# Gradient transformation and projector in redundant internal coordinates

## 1. Premises and conventions

I consider $N\ge 3$ nuclei at positions $\mathbf R_A$, collected in a column $x$ of length $3N$. The energy $E(x)$ is differentiable. Its Cartesian gradient $g_x$ consists of the vectors $\mathbf g_A=\partial E/\partial\mathbf R_A$, and the forces are $-\mathbf g_A$. I describe the geometry by $M$ internal coordinates $q_i(x)$, twice continuously differentiable near the current point. The $M\times 3N$ Wilson matrix relates small changes:

$$B_{ij}=\frac{\partial q_i}{\partial x_j},\qquad \delta q=B\,\delta x .$$

I measure angles in radians and multiply them by a fixed length $\ell$, so that every $q_i$ is a length and $B$ is dimensionless. Orthogonality and norms refer to the Euclidean scalar product in both spaces. I write $\operatorname{ran}$ for the range and $\ker$ for the null space of a matrix, and I use the theorem $\operatorname{ran}C=(\ker C^T)^\perp$, valid for any real matrix $C$.

My premises are these:

1. The nuclei are not collinear, and each $q_i$ is unchanged by rigid translations and rotations.
2. The coordinates are complete: $\operatorname{rank}B=K$, with $K=3N-6$. The number of redundancies is $M-K$.
3. The weight $u$ is a dimensionless, real, symmetric, positive definite $3N\times 3N$ matrix.
4. The gradient carries no net force or torque: $\sum_A\mathbf g_A=0$ and $\sum_A\mathbf R_A\times\mathbf g_A=0$.

I require an internal gradient $g_q$ to reproduce the first-order energy change, $g_q^TB\,\delta x=g_x^T\delta x$, for every $\delta x$. The equation to solve is therefore

$$B^Tg_q=g_x. \tag{1}$$

## 2. When a solution exists

An infinitesimal rigid motion has the form $\delta\mathbf R_A=\boldsymbol\tau+\boldsymbol\omega\times\mathbf R_A$. If it vanishes for all nuclei, then $\boldsymbol\omega\times(\mathbf R_A-\mathbf R_B)=0$ for all pairs. A non-collinear geometry contains two non-parallel difference vectors, which forces $\boldsymbol\omega=0$ and then $\boldsymbol\tau=0$. The rigid motions thus form a space of dimension six.

By premise 1 this space lies in $\ker B$. By premise 2 and the rank–nullity theorem, $\ker B$ has dimension $3N-K=6$. The two spaces therefore coincide.

For a rigid motion, a cyclic permutation of the triple product gives

$$g_x^T\delta x=\boldsymbol\tau\cdot\sum_A\mathbf g_A+\boldsymbol\omega\cdot\sum_A\mathbf R_A\times\mathbf g_A. \tag{2}$$

This vanishes for all $\boldsymbol\tau$ and $\boldsymbol\omega$ if and only if premise 4 holds. Since $(\ker B)^\perp=\operatorname{ran}B^T$, premise 4 is equivalent to the existence of a column $y$ with

$$g_x=B^Ty. \tag{3}$$

An energy that is invariant under rigid motions satisfies premise 4, because the left side of (2) is its first-order change.

Equation (1) is now solvable, but any element of $\ker B^T$ can be added to a solution. That space has dimension $M-K$, so for $M>K$ I need a rule that selects one solution.

## 3. The matrix G and the projector

I define the symmetric $M\times M$ matrix

$$G=BuB^T .$$

For any column $p$ of length $M$,

$$p^TGp=(B^Tp)^Tu\,(B^Tp)\ge 0,$$

with equality if and only if $B^Tp=0$, by premise 3. Hence $Gp=0$ implies $B^Tp=0$, and the converse follows from the definition of $G$. Taking orthogonal complements, I obtain

$$\ker G=\ker B^T,\qquad \operatorname{ran}G=\operatorname{ran}B. \tag{4}$$

By the spectral theorem, $G$ has $K$ positive eigenvalues $\lambda_i$, whose orthonormal eigenvectors $v_i$ span $\operatorname{ran}B$, and $M-K$ zero eigenvalues. I invert the positive ones:

$$G=\sum_{i=1}^K\lambda_i\,v_iv_i^T,\qquad G^-=\sum_{i=1}^K\frac{v_iv_i^T}{\lambda_i}.$$

Orthonormality gives

$$P\equiv GG^-=G^-G=\sum_{i=1}^Kv_iv_i^T. \tag{5}$$

Both products are symmetric, and $GG^-G=G$ and $G^-GG^-=G^-$. These are the four Penrose conditions, so $G^-$ is the Moore–Penrose inverse.

Equation (5) shows that $P$ is the orthogonal projector onto $\operatorname{ran}B$. An orthogonal projector is fixed by its range, and $\operatorname{ran}B$ does not involve $u$. Thus $P$ is independent of $u$. I will need the identities

$$PB=B,\qquad B^TP=B^T,\qquad PG^-=G^-. \tag{6}$$

The first and third hold because the columns of $B$ and of $G^-$ lie in $\operatorname{ran}B$; the second is the transpose of the first.

The complement $Q=1-P$ projects onto $\ker B^T$. The matrix $G+Q$ has the eigenvalues $\lambda_i$ on $\operatorname{ran}B$ and the eigenvalue 1 on $\ker B^T$. Inverting it and removing the second part gives

$$G^-=(G+Q)^{-1}-Q. \tag{7}$$

To connect $P$ with the redundancies, I take a differentiable relation $f(q(x))=0$ that holds for all geometries near the current one. The chain rule gives $B^T\nabla_qf=0$, so $P\,\nabla_qf=0$: the projector removes the normal direction of each such relation. A change $\delta q$ can be produced to first order by moving the nuclei if and only if $P\,\delta q=\delta q$.

## 4. The gradient transformation

I first minimise the weighted residual of (1),

$$(g_x-B^Tg_q)^Tu\,(g_x-B^Tg_q),$$

which is a convex function of $g_q$. Setting its derivative to zero gives $Gg_q=Bu\,g_x$. The right side lies in $\operatorname{ran}B$, where $GG^-$ acts as the identity, so one minimiser is

$$\boxed{g_q=G^-Bu\,g_x.} \tag{8}$$

**It solves (1).** Inserting (3) and using (5),

$$g_q=G^-BuB^Ty=G^-Gy=Py. \tag{9}$$

Then (6) gives $B^Tg_q=B^TPy=B^Ty=g_x$.

**It is the unique solution in the range of $B$.** Equation (9) places $g_q$ in $\operatorname{ran}B$. The difference of two solutions in $\operatorname{ran}B$ lies both in that space and in its orthogonal complement $\ker B^T$. It is orthogonal to itself and therefore zero.

**It is independent of $u$.** Neither $P$ nor $y$ in (9) involves $u$.

**It is the shortest solution.** Any solution $y$ splits into the orthogonal parts $g_q$ and $Qy$, so $|y|^2=|g_q|^2+|Qy|^2$.

I next check that premise 4 is necessary for the independence of $u$. If it fails, then $g_x=B^Ty+z$ with a nonzero $z$ in $\ker B$, and (8) becomes

$$g_q=Py+G^-Bu\,z .$$

For $u=1$ the last term vanishes. For a second weight I choose a nonzero $b$ in $\operatorname{ran}B^T$, which is orthogonal to $z$, and set

$$u=1+\varepsilon\,(bz^T+zb^T),\qquad 0<\varepsilon\,|b|\,|z|<1 .$$

Its eigenvalues are 1 and $1\pm\varepsilon|b||z|$, so it satisfies premise 3. Now $Buz=\varepsilon|z|^2Bb$, which is nonzero because $b$ is orthogonal to $\ker B$. As $G^-$ is invertible on $\operatorname{ran}B$, the two weights give different results. Under premises 1–3, therefore, (8) is independent of $u$ if and only if the net force and torque vanish.

## 5. The projected step

I model the energy change by

$$W(\Delta q)=g_q^T\Delta q+\tfrac12\,\Delta q^TH\,\Delta q,$$

and add a fifth premise: the model Hessian $H$ is symmetric, and positive definite on $\operatorname{ran}B$. I minimise $W$ over the steps attainable to first order, $\Delta q=P\,\Delta q$.

Stationarity against variations within $\operatorname{ran}B$ requires $P(g_q+H\Delta q)=0$. With $Pg_q=g_q$ this reads

$$PHP\,\Delta q=-g_q. \tag{10}$$

For $M>K$ the matrix $PHP$ is singular, since it annihilates $\ker B^T$. I give that space a stiffness $\alpha>0$, in the units of $H$:

$$\boxed{\tilde H=PHP+\alpha(1-P),\qquad \Delta q=-\tilde H^{-1}g_q.} \tag{11}$$

The inverse exists because, for $p\ne0$,

$$p^T\tilde Hp=(Pp)^TH(Pp)+\alpha\,|Qp|^2>0 .$$

To verify (11), I multiply $\tilde H\Delta q=-g_q$ by $Q$. Since $QP=0$ and $Qg_q=0$, the result is $\alpha\,Q\Delta q=0$. The step thus lies in $\operatorname{ran}B$, the term in $\alpha$ drops out, and (10) remains.

For any nonzero $s$ in $\operatorname{ran}B$, the stationarity condition cancels the term linear in $s$:

$$W(\Delta q+s)-W(\Delta q)=\tfrac12\,s^THs>0 .$$

So (11) is the unique constrained minimiser. The constrained problem does not contain $\alpha$, and hence the step is independent of $\alpha$. Multiplying (10) by $\Delta q^T$ gives $\Delta q^TH\Delta q=-g_q^T\Delta q$, so the minimum is

$$W_{\min}=\tfrac12\,g_q^T\Delta q, \tag{12}$$

which is negative unless $g_q=0$. If an error $e$ in $\ker B^T$ is added to $g_q$, the relation $\tilde He=\alpha e$ shows that the step changes by $-e/\alpha$.

## 6. Return to Cartesian coordinates

I move the nuclei by

$$\Delta x=uB^TG^-\Delta q. \tag{13}$$

This gives $B\,\Delta x=GG^-\Delta q=\Delta q$, and by Taylor's theorem

$$q(x+\Delta x)=q(x)+\Delta q+O(|\Delta x|^2). \tag{14}$$

Any other displacement with the same first-order effect is $\Delta x+z$ with $z$ in $\ker B$. The cross term $z^Tu^{-1}\Delta x=(Bz)^TG^-\Delta q$ vanishes, so (13) has the smallest value of $\Delta x^Tu^{-1}\Delta x$ among them. Finally, (1) and (12) give $g_x^T\Delta x=g_q^T\Delta q=2W_{\min}$. Under the five premises, $\Delta x$ is thus a descent direction of $E$ whenever $g_x\ne0$.

## 7. Numerical illustration: a model water molecule

### Coordinates and projector

I take $q=(r_1,r_2,\ell\theta,d)^T$, with the two O–H lengths, the H–O–H angle $0<\theta<\pi$ and the H–H distance. Here $M=4$ and $K=3$. I place O at the origin, H$_1$ at $r_1\mathbf e_1$ and H$_2$ at $r_2\mathbf e_2$, and define the unit row vectors

$$\mathbf e_1=(1,0,0),\qquad \mathbf e_2=(\cos\theta,\sin\theta,0),$$

$$\mathbf t_1=(0,1,0),\qquad \mathbf t_2=(-\sin\theta,\cos\theta,0),\qquad \mathbf w=\frac{r_2\mathbf e_2-r_1\mathbf e_1}{d}.$$

To first order, a distance changes by the relative displacement of its ends along its own direction. Bond $i$ turns in the plane by $\mathbf t_i\cdot(\delta\mathbf R_{\mathrm H_i}-\delta\mathbf R_{\mathrm O})/r_i$, and $\delta\theta$ is the turn of bond 2 minus that of bond 1. With column blocks in the order O, H$_1$, H$_2$,

$$B=\begin{pmatrix}-\mathbf e_1&\mathbf e_1&0\\ -\mathbf e_2&0&\mathbf e_2\\ \ell\mathbf t_1/r_1-\ell\mathbf t_2/r_2&-\ell\mathbf t_1/r_1&\ell\mathbf t_2/r_2\\ 0&-\mathbf w&\mathbf w\end{pmatrix}.$$

The first three rows are independent: moving H$_1$ along $\mathbf e_1$, H$_2$ along $\mathbf e_2$ and H$_2$ along $\mathbf t_2$ changes $r_1$, $r_2$ and $\theta$ one at a time. Differentiating the law of cosines, $d^2=r_1^2+r_2^2-2r_1r_2\cos\theta$, gives $\delta d=a_1\delta r_1+a_2\delta r_2+a_3\,\ell\,\delta\theta$, where

$$a_1=\frac{r_1-r_2\cos\theta}{d},\qquad a_2=\frac{r_2-r_1\cos\theta}{d},\qquad a_3=\frac{r_1r_2\sin\theta}{\ell d}.$$

The fourth row is therefore a combination of the others, and premise 2 holds. The vector $\nu=(-a_1,-a_2,-a_3,1)^T$ spans $\ker B^T$, so

$$P=1-\frac{\nu\nu^T}{\nu^T\nu}. \tag{15}$$

### Model energy and gradient

I use the model energy

$$E=\tfrac12k_r\left[(r_1-r_0)^2+(r_2-r_0)^2\right]+\tfrac12k_\theta(\theta-\theta_0)^2,$$

with the assumed parameters $k_r$ = 50 eV/Å², $k_\theta$ = 4 eV/rad², $r_0$ = 0.95 Å and $\theta_0$ = 1.8 rad. All results below belong to this model. The energy is invariant under rigid motions, and the chain rule gives $g_x=B^Ty$ with

$$y=\big(k_r(r_1-r_0),\;k_r(r_2-r_0),\;k_\theta(\theta-\theta_0)/\ell,\;0\big)^T.$$

I set $\ell$ = 1 Å and start from $r_1$ = 1.05 Å, $r_2$ = 0.9 Å and $\theta$ = 1.95 rad. Then $d$ = 1.616 Å, $a_1$ = 0.856, $a_2$ = 0.797 and $a_3$ = 0.543.

I compare the weight $u=1$ with the diagonal mass weight that has the entry $\mathrm{amu}/m_A$ for each coordinate of nucleus $A$, taking $m_{\mathrm O}$ = 16 amu and $m_{\mathrm H}$ = 1 amu. In both cases $G$ has one zero eigenvalue. The others are 2.368, 3.000 and 5.699 for $u=1$, and 1.086, 1.800 and 3.564 for the mass weight. Equations (7), (8) and (15) give, in eV/Å:

| Coordinate | $y$ | $g_q$, $u=1$ | $g_q$, mass weight |
|---|---|---|---|
| $r_1$ | 5.000 | 4.161 | 4.161 |
| $r_2$ | -2.500 | -3.282 | -3.282 |
| $\ell\theta$ | 0.600 | 0.067 | 0.067 |
| $d$ | 0 | 0.981 | 0.981 |

The two gradients agree and equal $Py$, as (9) requires. The projection gives $g_q$ a component along $d$, although my formula for $E$ does not contain $d$. It also shortens the vector from 5.622 to 5.390 eV/Å.

To violate premise 4, I add 0.5 eV/Å to the oxygen gradient along $\mathbf e_1$. The results of (8) for the two weights then differ by a vector of norm 0.193 eV/Å.

### One step

I return to the unperturbed gradient and assume a diagonal $H$, with 45 eV/Å² for each bond, 3 eV/Å² for $\ell\theta$ and 4 eV/Å² for $d$. The assumed stiffnesses $\alpha$ = 1 eV/Å² and $\alpha$ = 1000 eV/Å² give the same step in (11). I convert it by (13) with the mass weight and recompute the coordinates, in Å:

| Coordinate | $\Delta q$ | $q(x+\Delta x)-q(x)$ |
|---|---|---|
| $r_1$ | -0.1031 | -0.1012 |
| $r_2$ | 0.0630 | 0.0649 |
| $\ell\theta$ | -0.1238 | -0.1255 |
| $d$ | -0.1052 | -0.1027 |

The columns differ by the remainder in (14). The step satisfies $\nu^T\Delta q=0$, and (12) gives $W_{\min}$ = -0.374 eV.

The unprojected step $-H^{-1}g_q$ has a component of -0.130 Å along $\nu/|\nu|$, which no displacement of the nuclei produces to first order. Projecting that step afterwards gives $W$ = -0.222 eV, which lies above $W_{\min}$. The step (11), carried out through (13), lowers the model energy $E$ from 0.3575 eV to 0.0068 eV.

The predicted energy change $W$ is plotted for the step (11) and for the step projected afterwards, $-PH^{-1}g_q$, against the entry $H_{dd}$ of $H$ for the distance $d$, with the geometry and the other entries held fixed. The curves touch only at $H_{dd}$ = 30 eV/Å², where $-H^{-1}g_q$ happens to have no component along $\nu$. Elsewhere projecting afterwards gives a higher $W$, which even turns positive at the smallest $H_{dd}$ shown, whereas $W_{\min}$ stays negative.

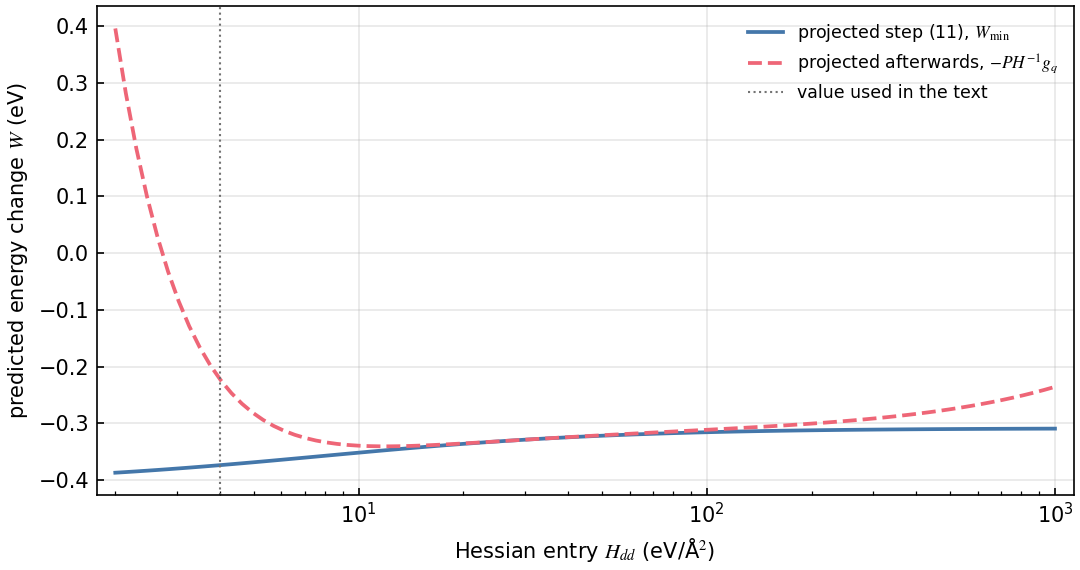

